\section*{Impedance criterion for bifurcations and hidden negative resistance}

\subsection*{1. Circuit, conventions and result}

Consider a nickel film that dissolves anodically in sulfuric acid at transpassive potentials. The film is one element of a series circuit: a source of voltage $V$, a resistance $R>0$, and the interface between metal and solution. We ask when a steady state of this circuit loses stability, and how the impedance of the interface tells us.

Anodic current is positive. Currents and capacitances are taken per electrode area, so resistances and impedances carry the unit $\Omega\,\mathrm{cm}^2$. The potential of the metal relative to the adjacent solution is $\varphi$. The total current density $i$ charges the double layer, of constant capacitance $C>0$, and feeds the faradaic current density $j$:
\begin{equation}
V=\varphi+Ri,\qquad i=C\frac{d\varphi}{dt}+j .
\label{loop}
\end{equation}
Small deviations from a steady state are written as multiples of $e^{st}$ with complex $s$. A mode grows if $\mathrm{Re}\,s>0$. The impedance and admittance of the interface are
\begin{equation}
Z(s)=\frac{\delta\varphi}{\delta i},\qquad Y(s)=\frac{1}{Z(s)} .
\end{equation}
They include the double layer and exclude $R$. At $s=i\omega$ the letter $i$ in front of $\omega$ is the imaginary unit.

The result has four parts.
\begin{enumerate}
\item At constant $V$ the circuit eigenvalues are the zeros of $Z(s)+R$.
\item A saddle-node point lies at $R=-Z(0)$.
\item A Hopf point lies at $R=-Z(i\omega)$ with $\omega>0$. Since $R$ is real, this demands $\mathrm{Im}\,Z(i\omega)=0$ and $\mathrm{Re}\,Z(i\omega)<0$.
\item At constant current the eigenvalues are the poles of $Z$, and a Hopf point needs a pair of poles at $\pm i\omega$. If the faradaic current has one relaxing coverage, stable at fixed potential, such a pair requires a negative slope of $j$ at frozen coverage. The steady polarisation curve then has a positive slope, $Z(0)>0$: the negative resistance is hidden.
\end{enumerate}

\subsection*{2. First derivation: the Jacobian matrix}

\paragraph{Equations of motion.} Let $\theta$ be the fraction of the nickel surface covered by a film that changes slowly. The state of the circuit is the pair $(\varphi,\theta)$, and
\begin{equation}
C\frac{d\varphi}{dt}=\frac{V-\varphi}{R}-j(\varphi,\theta),\qquad
\frac{d\theta}{dt}=g(\varphi,\theta).
\label{ode}
\end{equation}
At the steady state define
\begin{equation}
a=\frac{\partial j}{\partial\varphi},\quad
b=\frac{\partial j}{\partial\theta},\quad
p=\frac{\partial g}{\partial\varphi},\quad
k=-\frac{\partial g}{\partial\theta}>0,\quad m=bp\neq0 .
\end{equation}
Here $a$ is the fast slope, seen when the potential moves and the coverage has no time to follow. The condition $k>0$ says that the coverage relaxes to its steady value when the potential is held fixed.

There is also a slow slope. Along the steady states $g=0$, so $d\theta/d\varphi=p/k$, and the steady current density $j_{\rm ss}(\varphi)$ has the slope
\begin{equation}
\sigma=\frac{dj_{\rm ss}}{d\varphi}=a+\frac{m}{k}.
\label{sigma}
\end{equation}

\paragraph{Eigenvalues and impedance.} Linearising \eqref{ode} at constant $V$ gives the matrix
\begin{equation}
J=\begin{pmatrix}-(a+1/R)/C & -b/C\\ p & -k\end{pmatrix}.
\end{equation}
For the impedance we impose a deviation $\delta\varphi\,e^{st}$. The coverage answers with $\delta\theta=p\,\delta\varphi/(s+k)$. Inserting this in $\delta i=sC\,\delta\varphi+a\,\delta\varphi+b\,\delta\theta$ yields
\begin{equation}
Y(s)=sC+a+\frac{m}{s+k}.
\label{Y}
\end{equation}
The characteristic polynomial of $J$ is
\begin{equation}
\det(s-J)=\Bigl(s+\frac{a+1/R}{C}\Bigr)(s+k)+\frac{m}{C}
=\frac{s+k}{C}\Bigl[Y(s)+\frac1R\Bigr].
\label{char}
\end{equation}
At $s=-k$ the polynomial equals $m/C\neq0$, so $-k$ is not an eigenvalue. Every eigenvalue therefore makes the bracket vanish, and every zero of the bracket is an eigenvalue. The condition $Y=-1/R$ is the same as $Z=-R$. This is part 1.

\paragraph{Saddle-node point.} The determinant of $J$ is
\begin{equation}
\det J=\frac{k}{C}\Bigl(\sigma+\frac1R\Bigr).
\label{det}
\end{equation}
It vanishes at $R=-1/\sigma$. Equations \eqref{sigma} and \eqref{Y} give $Y(0)=\sigma$, so this is $R=-Z(0)$. To see the fold, follow the steady states, for which $V=\varphi+Rj_{\rm ss}(\varphi)$. Then $dV/d\varphi=1+R\sigma$ vanishes at the same point. If $d^2j_{\rm ss}/d\varphi^2\neq0$ there, $V$ has a quadratic extremum: two steady states exist on one side of it and merge at it. The second eigenvalue at this point is the trace of $J$, which equals $m/(kC)-k$. If it is nonzero, the zero eigenvalue is simple. This is part 2.

\paragraph{Hopf point.} A real $2\times2$ matrix has a pair $\pm i\omega$ with $\omega>0$ if its trace is zero and its determinant, then equal to $\omega^2$, is positive. The trace of $J$ is $-(a+1/R)/C-k$, which gives
\begin{equation}
\frac{1}{R_{\rm H}}=-a-kC,\qquad \omega_{\rm H}^2=\frac{m}{C}-k^2 .
\label{hopf}
\end{equation}
To compare with the impedance, use $m=C(k^2+\omega_{\rm H}^2)$ in \eqref{Y}. The last term becomes $C(k-i\omega_{\rm H})$, the imaginary parts cancel, and
\begin{equation}
Y(i\omega_{\rm H})=a+kC=-\frac1{R_{\rm H}} .
\label{cross}
\end{equation}
This is part 3. Now vary $R$ and adjust $V=\varphi+Rj$ so that the steady state stays in place. The real part of the pair is half the trace, and its derivative with respect to $R$ is $1/(2CR^2)>0$. The pair thus crosses into the unstable half-plane as $R$ grows.

\paragraph{Constant current.} Replace $(V-\varphi)/R$ in \eqref{ode} by a constant. In $J$ this removes the term $1/R$, and \eqref{char} leaves $Y(s)=0$, which is a pole of $Z$. Trace and determinant are now
\begin{equation}
\mathrm{tr}\,J=-\frac aC-k,\qquad \det J=\frac{k\sigma}{C}.
\label{galv}
\end{equation}
An imaginary pair needs $a=-kC<0$ and $\sigma>0$. The fast slope is negative and the slow slope is positive, so $Z(0)=1/\sigma>0$. By \eqref{sigma} the coverage must supply the difference: $m=k(\sigma-a)>0$. This is part 4.

Equation \eqref{galv} also shows in what sense the coverage must be slow. On a rising steady curve, $\sigma>0$, the determinant is positive, and the state is unstable if the trace is positive, that is, if $a<0$ and
\begin{equation}
k<\frac{|a|}{C}.
\label{slow}
\end{equation}
The coverage has to relax more slowly than the double layer runs away under the negative slope. If $k>|a|/C$, the coverage follows quickly enough to stabilise the state.

\subsection*{3. Second derivation: loop modes and cycle averages}

This route starts from what is measured at the terminals of the interface. It uses neither a rate equation for $\theta$ nor a matrix.

\paragraph{Modes of the loop.} At constant $V$ the deviations in \eqref{loop} obey $\delta\varphi+R\,\delta i=0$. The interface obeys $\delta\varphi=Z(s)\,\delta i$. Together,
\begin{equation}
[Z(s)+R]\,\delta i=0 .
\label{mode}
\end{equation}
A mode with $\delta i\neq0$ exists if and only if $Z(s)+R=0$. If $\delta i$ were zero, the loop equation would make $\delta\varphi$ zero as well, and nothing would be visible at the terminals. At constant current, in contrast, $\delta i=0$ is imposed. A visible mode then has $\delta\varphi\neq0$ and satisfies $Y(s)\,\delta\varphi=0$, so $s$ is a pole of $Z$.

\paragraph{Saddle-node point.} As $s\to0$ the deviation follows the steady curve $\varphi_{\rm ss}(i)$, hence $Z(0)=d\varphi_{\rm ss}/di$. The voltage needed for a steady current is $V(i)=\varphi_{\rm ss}(i)+Ri$, and
\begin{equation}
\frac{dV}{di}=Z(0)+R .
\end{equation}
At $R=-Z(0)$ this derivative vanishes. If $d^2\varphi_{\rm ss}/di^2\neq0$, the function $V(i)$ has a quadratic extremum, at which two steady currents merge and disappear.

\paragraph{Hopf point.} A mode that neither grows nor decays has $s=i\omega$. With $\omega>0$, \eqref{mode} reads $R=-Z(i\omega)$. The impedance plot then meets the negative real axis at the distance $R$ from the origin.

\paragraph{Signature of one relaxation.} To find which interface can have a pole at $i\omega$, we need the form of its faradaic response. Let a small potential step $\delta\varphi$ change the faradaic current at once by $a\,\delta\varphi$, and let the current then approach its final change $\sigma\,\delta\varphi$ exponentially with rate $k>0$:
\begin{equation}
\frac{\delta j(t)}{\delta\varphi}=a+(\sigma-a)\bigl(1-e^{-kt}\bigr).
\label{step}
\end{equation}
For an arbitrary small signal this means $\delta j=a\,\delta\varphi+y$, where the delayed part $y$ obeys
\begin{equation}
\frac{dy}{dt}=-ky+m\,\delta\varphi,\qquad m=k(\sigma-a).
\label{relax}
\end{equation}
Write $x$ for $\delta\varphi$, a dot for the time derivative, and $\eta=a+1/R$. At constant voltage the loop has $\delta i=-x/R$, and charge conservation becomes
\begin{equation}
C\dot x+\eta x+y=0 .
\label{charge}
\end{equation}
At constant current the same equation holds with $\eta=a$.

\paragraph{Averages over one cycle.} Suppose that $x$ and $y$ oscillate sinusoidally with angular frequency $\omega>0$. Angle brackets denote the average over a period. The average of a total derivative is zero, so $\langle x\dot x\rangle=\langle y\dot y\rangle=0$ and $\langle x\dot y\rangle=-\langle y\dot x\rangle$. Multiply \eqref{charge} by $x$ and \eqref{relax} by $y$, then average:
\begin{equation}
\eta\langle x^2\rangle+\langle xy\rangle=0,\qquad k\langle y^2\rangle=m\langle xy\rangle .
\label{active}
\end{equation}
Multiply \eqref{charge} by $\dot x$ and \eqref{relax} by $\dot y$, then average:
\begin{equation}
C\langle\dot x^2\rangle+\langle y\dot x\rangle=0,\qquad \langle\dot y^2\rangle=-m\langle y\dot x\rangle .
\label{reactive}
\end{equation}
The pair \eqref{reactive} gives $\langle\dot y^2\rangle=mC\langle\dot x^2\rangle$. For sinusoids each average carries the same factor $\omega^2$, so
\begin{equation}
\langle y^2\rangle=mC\langle x^2\rangle .
\label{store}
\end{equation}
If $x$ vanished, \eqref{charge} would make $y$ vanish too, so an oscillation has $\langle x^2\rangle>0$. Then $m$ cannot be negative. It cannot be zero either: $m=0$ would make $y=0$, and \eqref{reactive} would then give $\dot x=0$. Hence $m>0$. Inserting \eqref{store} in \eqref{active} leaves
\begin{equation}
\eta=-\frac{k\langle y^2\rangle}{m\langle x^2\rangle}=-kC .
\label{eta}
\end{equation}
The frequency follows from squaring $y=-\eta x-C\dot x$ and averaging, which gives $\langle y^2\rangle=(\eta^2+C^2\omega^2)\langle x^2\rangle$. With \eqref{store} and \eqref{eta},
\begin{equation}
m=C(k^2+\omega^2).
\label{m}
\end{equation}

\paragraph{The hidden slope.} At constant current $\eta=a$, and so $a=-kC<0$. The final slope is
\begin{equation}
\sigma=a+\frac mk=\frac{C\omega^2}{k}>0 .
\label{hidden}
\end{equation}
The sign of $Z(0)=1/\sigma$ is therefore not an extra demand: it follows from the oscillation itself. The first relation in \eqref{active} has a direct reading. The product $xy$ is power taken up by the delayed branch, and by the second relation its average is positive. The fast branch has to return this power, which it can do if its slope is negative.

At constant voltage \eqref{eta} gives $a=-kC-1/R$. The fast slope is again negative, whereas $\sigma=C\omega^2/k-1/R$ can have either sign.

\paragraph{Crossing.} Differentiate $Y(s)+1/R=0$ with respect to $R$ to obtain $ds/dR=1/[R^2Y'(s)]$. Transforming \eqref{step} gives the faradaic admittance $a+m/(s+k)$, to which the double layer adds $sC$. With \eqref{m},
\begin{equation}
Y'(i\omega)=C-\frac{m}{(k+i\omega)^2}=\frac{2i\omega C}{k+i\omega},\qquad
\mathrm{Re}\,\frac{ds}{dR}=\frac{1}{2CR^2}.
\end{equation}
The pair crosses the imaginary axis with nonzero speed, towards instability as $R$ increases.

\subsection*{4. What each route assumes}

\paragraph{Both routes.} The electrode is uniform, so one value of $\varphi$ describes it. The capacitance $C$ is constant and positive, and deviations are small. When $R$ is varied, $V$ is adjusted to keep the steady state in place. The linear analysis locates the points. For a saddle-node bifurcation we add that the steady curve has nonzero curvature and that the zero eigenvalue is simple. For a Hopf bifurcation we add that the first Lyapunov coefficient is nonzero; its sign, which decides whether the small cycle is stable, is not computed here.

\paragraph{The Jacobian route.} It assumes the rate laws $j(\varphi,\theta)$ and $g(\varphi,\theta)$, differentiable at the steady state, with one coverage, $k>0$ and $m\neq0$. In return it counts all eigenvalues of the model and gives the stability on both sides of each point.

\paragraph{The loop route.} Parts 1 to 3 assume a linear interface with an impedance $Z(s)$, whatever the number of internal variables. They describe modes that are visible at the terminals. An internal mode with $\delta\varphi=\delta i=0$ escapes them. Part 4 adds the single exponential \eqref{step}. With several independent delayed branches of rates $k_n>0$ and strengths $m_n\neq0$, the balance at constant current becomes
\begin{equation}
a\langle x^2\rangle=-\sum_n\frac{k_n}{m_n}\langle y_n^2\rangle .
\end{equation}
If all $m_n$ are positive, $a<0$ still follows. If some are negative, this balance no longer fixes the sign of $a$.

\paragraph{Series resistance in the data.} Let a part $R_u$ of $R$ lie between the measuring terminals. The recorded impedance is then $Z_{\rm t}=Z+R_u$, and the condition $Z+R=0$ becomes $Z_{\rm t}+(R-R_u)=0$. Each part of the resistance must be counted once.

\subsection*{5. A model nickel film}

The following rate law and all its parameters are assumed; the numbers belong to the model. Let $V_T=k_{\rm B}T/q$, with elementary charge $q$, and let $u=(\varphi-\varphi_0)/V_T$ be the scaled potential relative to a reference $\varphi_0$. A fast adsorbate leaves the fraction $1/(1+e^u)$ of the sites free, and dissolution from free sites is driven by $e^{u/2}$. A slow film of coverage $\theta$ blocks the surface and is removed at high potential:
\begin{equation}
j=j_0(1-\theta)\frac{e^{u/2}}{1+e^u},\qquad
\frac{d\theta}{dt}=k_f(1-\theta)-k_re^u\theta .
\end{equation}
The coverage rate is $k=k_f+k_re^u$, and the steady coverage is $\theta=k_f/k$. Differentiation at the steady state gives
\begin{equation}
a=-\frac{j}{2V_T}\tanh\frac u2,\qquad m=\frac{jk_f}{V_T},\qquad
\sigma=\frac{j}{V_T}\Bigl(\theta-\frac12\tanh\frac u2\Bigr).
\label{model}
\end{equation}
For $u>0$ the fast slope is negative. The steady slope is nevertheless positive as long as $\theta>\frac12\tanh(u/2)$, because a rising potential strips the slow film and frees surface.

Take $T=$ 300~K and the assumed values $j_0=$ 100~mA\,cm$^{-2}$, $C=$ 20~$\mu$F\,cm$^{-2}$, $k_f=$ 10~s$^{-1}$ and $k_r=$ 1~s$^{-1}$. Two steady states, A and B, give the values below.

\begin{center}
\begin{tabular}{lcc}
Quantity & A & B\\ \hline
$u$ & 2 & 3\\
$\theta$ & 0.575 & 0.332\\
$j$ (mA\,cm$^{-2}$) & 13.8 & 14.2\\
$1/a$ ($\Omega\,$cm$^2$) & −4.93 & −4.03\\
$Z(0)$ ($\Omega\,$cm$^2$) & 9.66 & −15.2\\
$R_{\rm H}$ ($\Omega\,$cm$^2$) & 4.94 & 4.04\\
$\omega_{\rm H}$ (s$^{-1}$) & 516 & 523\\
saddle-node $R$ ($\Omega\,$cm$^2$) & none & 15.2
\end{tabular}
\end{center}

\paragraph{State A: hidden.} The steady curve rises, so no positive $R$ satisfies $R=-Z(0)$. The Hopf point exists all the same. The impedance plot ends at a positive value for $\omega\to0$, but at $\omega_{\rm H}$ it meets the negative real axis at $-R_{\rm H}$. The state is stable for $R<R_{\rm H}$ and unstable for every larger $R$.

\paragraph{State B: visible.} The steady curve falls, and both points exist, the Hopf point at the smaller resistance. Between the two resistances both eigenvalues have positive real parts. Beyond the saddle-node value the determinant \eqref{det} is negative, and the state is a saddle.

At A the steady polarisation curve rises while the curve at frozen coverage falls; at B both fall, the frozen one more steeply. Plotted is $j$ against $u$, once with $\theta$ at its steady value for each potential and once each with $\theta$ held at 0.575 (state A) and 0.332 (state B), for fixed $j_0=$ 100~mA\,cm$^{-2}$, $k_f=$ 10~s$^{-1}$ and $k_r=$ 1~s$^{-1}$. Where a frozen curve crosses the steady one, their slopes are the fast slope $a$ and the slow slope $\sigma$, up to the common factor $V_T$.

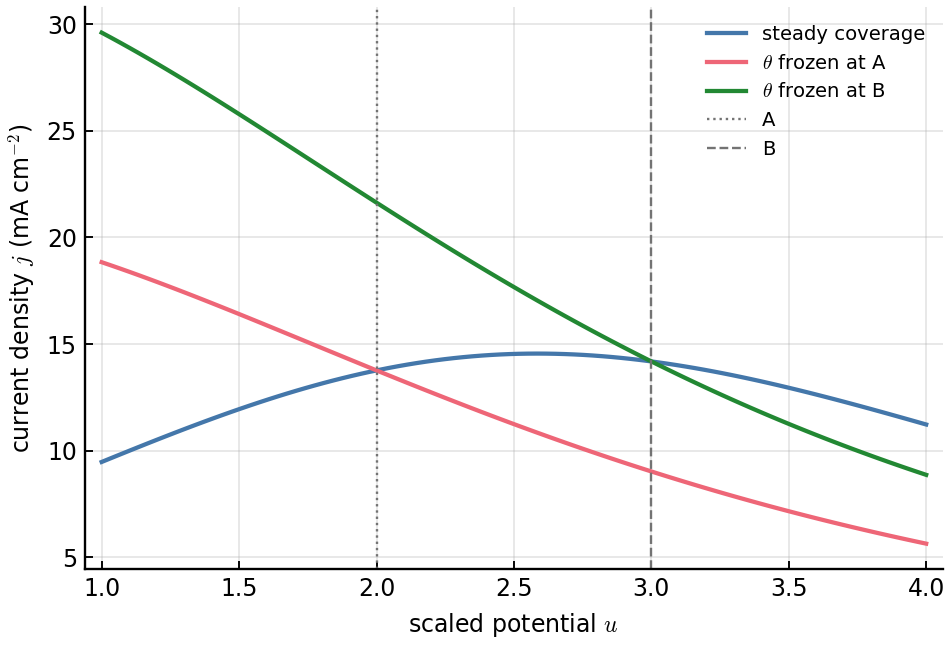

\paragraph{State A at constant current.} Treat $C$ as adjustable and keep the other parameters. By \eqref{galv} the poles of $Z$ reach the imaginary axis at
\begin{equation}
C^*=\frac{|a|}{k},\qquad \omega^*=k\sqrt{\frac{2\theta}{\tanh(u/2)}-1}.
\end{equation}
The values are $C^*=$ 11.7~mF\,cm$^{-2}$ and $\omega^*=$ 12.4~s$^{-1}$. The assumed $C$ is smaller than $C^*$, so \eqref{slow} holds and state A is unstable at constant current, although its steady polarisation curve rises. As $C$ increases towards $C^*$, the sum $a+kC$ in \eqref{cross} tends to zero from below, and $R_{\rm H}$ grows without bound. The galvanostatic Hopf point is thus the limit in which the crossing of the negative real axis moves to infinity and becomes a pole.